# Channel resistances of a spin valve from two pillar sizes

**The data.** Two circular Ni₈₀Fe₂₀/Cu/Ni₈₀Fe₂₀ pillars are cut from one stack with two identical magnetic layers. The current flows perpendicular to the layers. Pillar $i$ has diameter $d_i$ and area $A_i=\pi d_i^2/4$, and it reads $X_i$ with the magnetizations parallel (P) and $Y_i$ with them antiparallel (AP). The readings are made up for this exercise, so the inferred parameters belong to the model below and are not measured properties of the alloy.

| Pillar | $d_i$ (nm) | $X_i$ (Ω) | $Y_i$ (Ω) |
|---|---|---|---|
| 1 | 100 | 1.497 | 1.630 |
| 2 | 200 | 1.274 | 1.307 |

Each resistance reading has a standard error $\sigma$ = 0.001 Ω, rounding included, and each diameter has $\sigma_d$ = 2 nm. The leads add an unknown resistance $R_L$ that depends on neither diameter nor magnetic state. It scatters from pillar to pillar with standard deviation $\sigma_L$ = 0.005 Ω, but is the same in the two readings of one pillar. These errors are mutually independent and are propagated to first order.

The task is to find the resistances of the two spin channels, their ratio and $R_L$, each with its error.

**What a channel resistance means.** Let $r_\uparrow$ be the resistance–area product of one magnet, interfaces included, for electrons whose spin is the majority spin *of that magnet*. Let $r_\downarrow$ be the same for minority spin, and define $a=r_\downarrow/r_\uparrow$. The premises are:

- Transport is ohmic and uniform over the cross-section, and resistances along a channel add.
- The Cu spacer has zero resistance.
- No spin flips occur between the two outer faces of the valve.
- At each outer face the two spin populations share one electrochemical potential.

The last two premises make the valve a pair of separate conductors joined at their ends, with the leads in series outside the pair.

**Where the ratio comes from.** In the P state one spin direction is majority in both magnets and the other is minority in both, so the channels have $2r_\uparrow$ and $2r_\downarrow$. In the AP state each spin direction is majority once and minority once, so both channels have $r_\uparrow+r_\downarrow$. Combining the channels in parallel gives, for the valve without leads,

$$AR_P=\frac{2r_\uparrow r_\downarrow}{r_\uparrow+r_\downarrow},\qquad AR_{AP}=\frac{r_\uparrow+r_\downarrow}{2}.\tag{1}$$

The magnetoresistance, referred to the parallel state, is therefore

$$G\equiv\frac{R_{AP}-R_P}{R_P}=\frac{(r_\uparrow+r_\downarrow)^2}{4r_\uparrow r_\downarrow}-1=\frac{(1-a)^2}{4a}.\tag{2}$$

**Where the absence of spin flips enters.** Put a voltage $V$ across the valve and treat each channel as a voltage divider. In the P state both channels are at $V/2$ in the spacer. In the AP state they are at $Vr_\uparrow/(r_\uparrow+r_\downarrow)$ and $Vr_\downarrow/(r_\uparrow+r_\downarrow)$, which differ by $|\beta|V$, with

$$\beta=\frac{a-1}{a+1}.$$

If spin flips in the spacer forced these two potentials to be equal, each magnet would become a parallel pair of resistance–area product $r_\uparrow r_\downarrow/(r_\uparrow+r_\downarrow)$. The two pairs in series would give $R_P$ in both states, and $G$ would vanish.

**The inversion has two roots.** Equation (2) can be written $G=\sinh^2(\tfrac12\ln a)$, which is even in $\ln a$. Its solutions are

$$a_\pm=1+2G\pm2\sqrt{G(1+G)},\qquad a_+a_-=1.\tag{3}$$

Exchanging $r_\uparrow$ and $r_\downarrow$ leaves both resistances in (1) unchanged, so these readings cannot tell which spin conducts better. We take $a>1$ as a further premise. Then $a=a_+$ and $\beta=\sqrt{G/(1+G)}$.

**The leads must be removed before inverting.** The readings are $X_i=R_L+R_{P,i}$ and $Y_i=R_L+R_{AP,i}$. The leads cancel in the step $\Delta_i=Y_i-X_i$ but stay in the denominator of $\Delta_i/X_i$. Inserting that raw quotient into (3) would give a channel ratio of 1.80 for pillar 1 and 1.38 for pillar 2, two different answers for one stack.

Since $G$ does not depend on area, both pillars lie on the line

$$Y_i-R_L=(1+G)(X_i-R_L).\tag{4}$$

With $D=X_1-X_2$ and $E=Y_1-Y_2$, its slope and its crossing with $Y=X$ give

$$G=\frac ED-1,\qquad R_L=X_1-\frac{\Delta_1}{G}.\tag{5}$$

The data yield $G$ = 0.448, $R_L$ = 1.200 Ω, $a$ = 3.51 and $\beta$ = 0.556. The discarded root is $a_-$ = 0.285. No diameter has been used so far.

The magnetoresistance $G$ of (2), plotted against the channel ratio $a$, vanishes at $a=1$ and rises on both sides, so the level $G$ = 0.448 found from the data meets it twice, at $a_-$ = 0.285 and $a_+$ = 3.51. The raw quotients $\Delta_i/X_i$, which still contain the leads, lie much lower, at 0.0888 for pillar 1 and 0.0259 for pillar 2, and cross the branch $a>1$ at the false ratios 1.80 and 1.38.

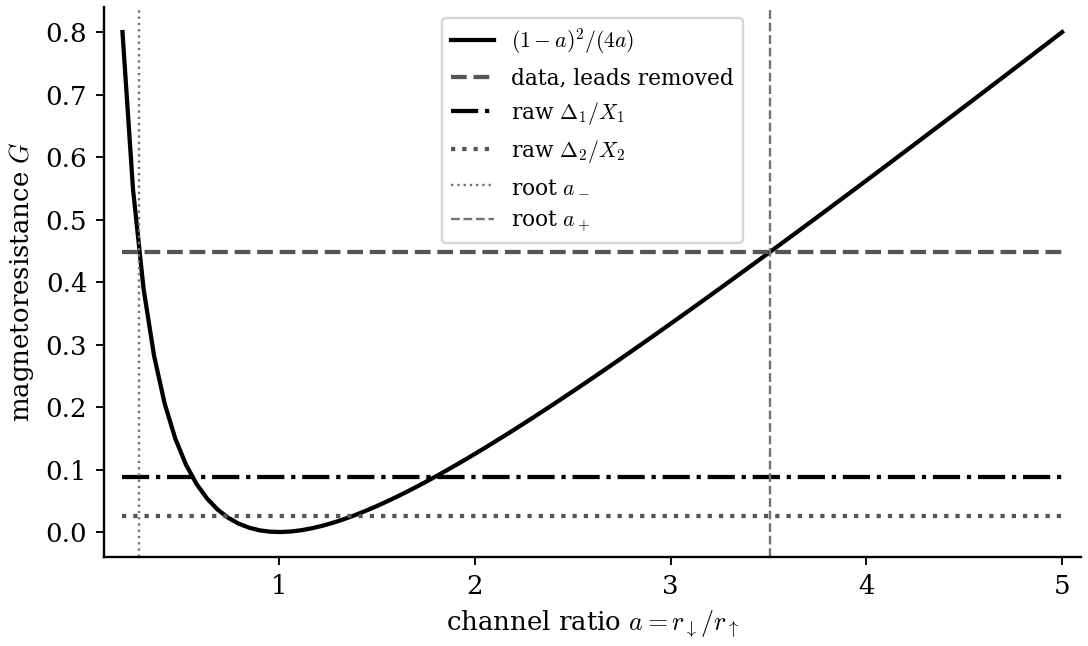

**The diameters set the scale.** Define $K=1/A_1-1/A_2$. Equation (1) gives $E=K(r_\uparrow+r_\downarrow)/2$, and $\beta=(r_\downarrow-r_\uparrow)/(r_\downarrow+r_\uparrow)$ divides this sum between the channels:

$$r_\uparrow=(1-\beta)\frac EK,\qquad r_\downarrow=(1+\beta)\frac EK.\tag{6}$$

Hence $r_\uparrow$ = 1500 Ω nm² and $r_\downarrow$ = 5260 Ω nm².

**One combination of errors per pillar fixes the errors of the line.** Varying (4) gives

$$e_i\equiv\delta Y_i-(1+G)\,\delta X_i=(X_i-R_L)\,\delta G-G\,\delta R_L .$$

A lead offset $\ell$ shifts $X_i$ and $Y_i$ together and contributes $-G\ell$ to $e_i$. The reading errors enter separately. Thus $e_1$ and $e_2$ are independent, each with variance

$$s^2=\sigma^2\left[1+(1+G)^2\right]+G^2\sigma_L^2 .$$

Solving the two varied equations, with $w=(X_1-R_L)/D$, gives

$$\delta G=\frac{e_1-e_2}{D},\qquad \delta R_L=\frac{(w-1)e_1-we_2}{G},$$

and therefore

$$\sigma_G=\frac{\sqrt2\,s}{D},\qquad \sigma_{R_L}=\frac{s}{G}\sqrt{(w-1)^2+w^2}.\tag{7}$$

Here $s$ = 0.0029 Ω, so $\sigma_G$ = 0.018 and $\sigma_{R_L}$ = 0.009 Ω.

**From the error of $G$ to the error of $a$.** Differentiating $G=\sinh^2(\tfrac12\ln a)$ gives $dG/d\ln a=\sqrt{G(1+G)}$, so

$$\frac{\sigma_a}{a}=\frac{\sigma_G}{\sqrt{G(1+G)}}.\tag{8}$$

The result is $a$ = 3.51 ± 0.08. Treating the lead scatter as independent in all four readings would replace $s^2$ by $(\sigma^2+\sigma_L^2)[1+(1+G)^2]$ and overstate the error of $a$ as 0.25.

**The errors of the channel resistances need the correlation too.** In (6), $\beta$ and $E$ come from the same readings. From $\beta^2=1-D/E$,

$$\delta\beta=\frac{1-\beta^2}{2\beta}\left(\frac{\delta E}{E}-\frac{\delta D}{D}\right).$$

Inserting this into the logarithmic variation of (6) gives

$$\frac{\delta r}{r}=u\,\delta D+v\,\delta E-\frac{\delta K}{K},\qquad u=\pm\frac{1\pm\beta}{2\beta D},\qquad v=\mp\frac{1\mp\beta}{2\beta E},$$

with upper signs for $r_\uparrow$ and lower signs for $r_\downarrow$. Both $D$ and $E$ have variance $2\sigma^2+2\sigma_L^2$, and their covariance is $2\sigma_L^2$. Since $\delta(1/A_i)=-2\,\delta d_i/(A_id_i)$,

$$\left(\frac{\sigma_r}{r}\right)^2=2\sigma^2(u^2+v^2)+2\sigma_L^2(u+v)^2+\frac{4\sigma_d^2}{K^2}\left[\frac1{(A_1d_1)^2}+\frac1{(A_2d_2)^2}\right].\tag{9}$$

The relative errors are 6.5 % for $r_\uparrow$ and 5.7 % for $r_\downarrow$. The diameter term by itself amounts to 5.4 % and supplies more than half of each variance. It cancels in the ratio $a$, whose relative error is 2.2 %.

**One check is left over.** Four resistance readings have fixed three parameters. The remaining condition follows from the area scaling in (1):

$$\frac{\Delta_1}{\Delta_2}=\left(\frac{d_2}{d_1}\right)^2 .$$

The relative error is $\sqrt2\,\sigma\,(\Delta_1^{-2}+\Delta_2^{-2})^{1/2}$ on the left and $2\sigma_d\,(d_1^{-2}+d_2^{-2})^{1/2}$ on the right. The left side is 4.03 ± 0.18 and the right side is 4.00 ± 0.18, so they agree within the errors.

**What that check cannot detect.** Relax the premise on the spacer and let it add a resistance–area product $r_s$ to each channel. The P channels become $2r_\uparrow+r_s$ and $2r_\downarrow+r_s$, and each AP channel becomes $r_\uparrow+r_\downarrow+r_s$. This is the original network with $r_s/2$ added to both $r_\uparrow$ and $r_\downarrow$. It has the same area scaling, so no choice of diameters separates the spacer from the magnets.

With $r_\uparrow$ and $r_\downarrow$ still denoting the values inferred from (6), the channel ratio of a magnet itself is then

$$a_m=\frac{r_\downarrow-r_s/2}{r_\uparrow-r_s/2},\qquad \frac{da_m}{dr_s}=\frac{r_\downarrow-r_\uparrow}{2\,(r_\uparrow-r_s/2)^2}>0$$

for $0\le r_s<2r_\uparrow$. An assumed $r_s$ = 200 Ω nm² gives $a_m$ = 3.69, a shift of more than twice the standard error from (8). In the network without spin flips and with $a>1$, the inferred ratio 3.51 ± 0.08 is thus the magnet's own ratio if the spacer resistance is zero, and a lower bound on it otherwise.